\section*{Slope of a model AuSn liquidus near the gold-rich eutectic}

\subsection*{Problem}

I want the slope of the AuSn liquidus in a model Au--Sn solder. The pressure is fixed, $x$ is the mole fraction of Sn, and every molar quantity is per mole of atoms. A prime means $\partial/\partial x$ at fixed temperature and pressure. The subscripts L and S mark liquid and solid.

I treat AuSn as a line compound, $x_S=1/2$, and leave the second solid of the eutectic out of the model. Relative to the pure liquid elements, the liquid has
\begin{equation}
G_L=(h-sT)\,x(1-x)+RT\left[x\ln x+(1-x)\ln(1-x)\right].
\end{equation}
The data are:
\begin{itemize}
\item liquid composition $x_L=0.30$ (given);
\item melting temperature of the compound $T_m=690$ K (assumed);
\item entropy of fusion $\Delta s=15$ J/(mol K), independent of $T$ (assumed);
\item interaction enthalpy $h=-40$ kJ/mol (assumed);
\item interaction entropy $s=-10$ J/(mol K) (assumed).
\end{itemize}

(a) Derive the liquidus slope for any smooth $G_L$. (b) Find the liquidus temperature at $x_L$. (c) Find the slope there. (d) Estimate the liquidus shift when $x_L$ rises by 0.005, and compare it with the full model.

\subsection*{Solution}

\textbf{(a) The slope.} The chemical potentials in the liquid are $\mu_{\mathrm{Au}}=G_L-x_LG_L'$ and $\mu_{\mathrm{Sn}}=G_L+(1-x_L)G_L'$. At equilibrium, a mole of solid has the same Gibbs energy as its atoms have in the liquid, $G_S=(1-x_S)\mu_{\mathrm{Au}}+x_S\mu_{\mathrm{Sn}}$. I insert the potentials and get
\begin{equation}
G_S=G_L+(x_S-x_L)G_L'.
\end{equation}
Now I move along the equilibrium line. With $\partial G/\partial T=-S$ and $\partial G_L'/\partial T=-S_L'$,
\begin{equation}
\begin{aligned}
G_S'\,dx_S-S_S\,dT={}&G_L'\,dx_L-S_L\,dT+G_L'(dx_S-dx_L)\\
&+(x_S-x_L)\left(G_L''\,dx_L-S_L'\,dT\right).
\end{aligned}
\end{equation}
The terms in $G_L'\,dx_L$ cancel. The terms in $dx_S$ drop out too: a line compound has $dx_S=0$, and a solid solution has $G_S'=G_L'$ because both chemical potentials match. What remains is
\begin{equation}
\frac{dT}{dx_L}=\frac{(x_S-x_L)\,G_L''}{S_L-S_S+(x_S-x_L)\,S_L'},
\end{equation}
provided that the denominator is not zero. No solution model has entered.

\textbf{(b) The temperature.} The constant entropy of fusion fixes the compound's Gibbs energy on the same reference:
\begin{equation}
G_S(T)=G_L(1/2,T)-\Delta s\,(T_m-T).
\end{equation}
I write $d=1/2-x_L$ and put both Gibbs energies into the equilibrium condition:
\begin{equation}
(h-sT)d^2+\frac{RT}{2}\ln[4x_L(1-x_L)]+\Delta s\,(T_m-T)=0.
\end{equation}
This is linear in $T$, so
\begin{equation}
T=\frac{\Delta s\,T_m+h\,d^2}{D},\qquad
D=\Delta s+s\,d^2-\frac R2\ln[4x_L(1-x_L)].
\end{equation}
With $d=0.20$, the numbers are
\begin{equation}
T=\frac{8750\ \mathrm{J/mol}}{15.32\ \mathrm{J/(mol\,K)}}=571.0\ \mathrm{K}.
\end{equation}

\textbf{(c) The slope in numbers.} From $S=-\partial G/\partial T$,
\begin{equation}
S_L=s\,x(1-x)-R\left[x\ln x+(1-x)\ln(1-x)\right],\qquad S_S=S_L(1/2)-\Delta s.
\end{equation}
Substitution shows that the denominator of the slope, $S_L-S_S+d\,S_L'$, is the same $D$ as in (b). The curvature is
\begin{equation}
G_L''=\frac{RT}{x_L(1-x_L)}-2(h-sT).
\end{equation}
The first term is 22.6 kJ/mol and the second adds 68.6 kJ/mol, so $G_L''=91.2$ kJ/mol. Hence
\begin{equation}
\frac{dT}{dx_L}=\frac{0.20\times 91187\ \mathrm{J/mol}}{15.32\ \mathrm{J/(mol\,K)}}=1190\ \mathrm{K},
\end{equation}
per unit mole fraction, or 11.9 K per atomic percent of Sn. The interaction term supplies 75.2 \% of the curvature. At this same $T$ and $D$, I would lose that share of the slope if I kept the ideal curvature alone.

\textbf{(d) A composition shift.} The tangent gives
\begin{equation}
\Delta T\approx 1190\ \mathrm{K}\times 0.005=5.95\ \mathrm{K}.
\end{equation}
The temperature formula of (b), evaluated at $x_L=0.305$, gives $T=576.8$ K, a rise of 5.88 K. The tangent overshoots by 0.074 K.

The tangent estimate of (d) is drawn here together with the full liquidus of (b), for $T_m=690$ K, $\Delta s=15$ J/(mol K), $h=-40$ kJ/mol and $s=-10$ J/(mol K). The two touch at $x_L=0.30$, and on either side the liquidus falls below the tangent. Toward $x_L=1/2$ the liquidus flattens and reaches $T_m$, while the tangent keeps rising.

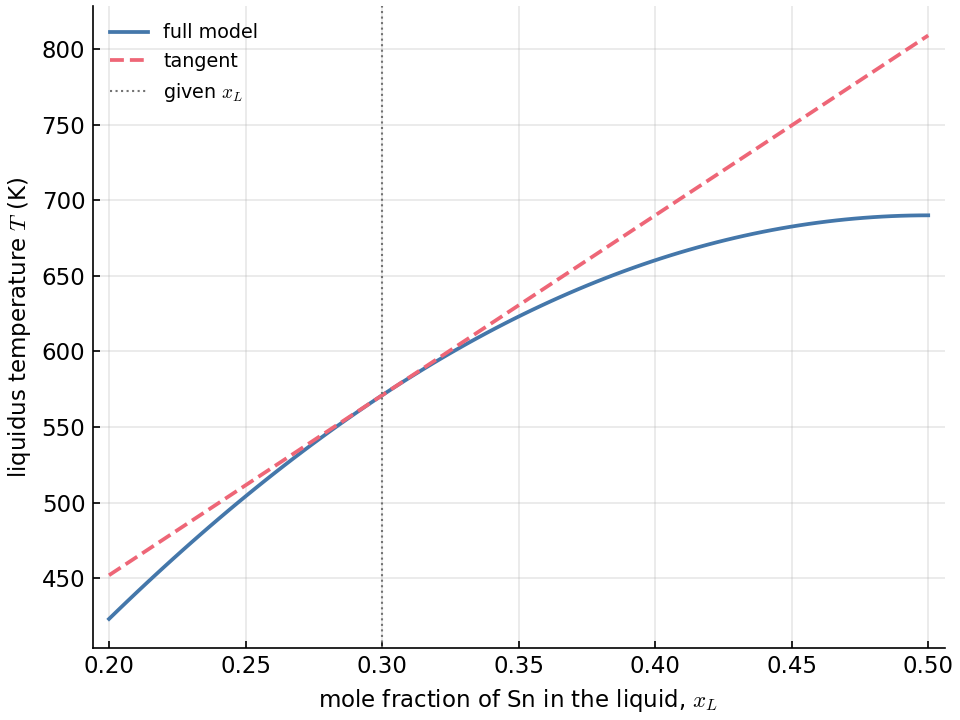

The slope is positive, so a small uptake of gold by the liquid, which lowers $x_L$, lowers this liquidus. These temperatures and slopes belong to the model with its assumed parameters.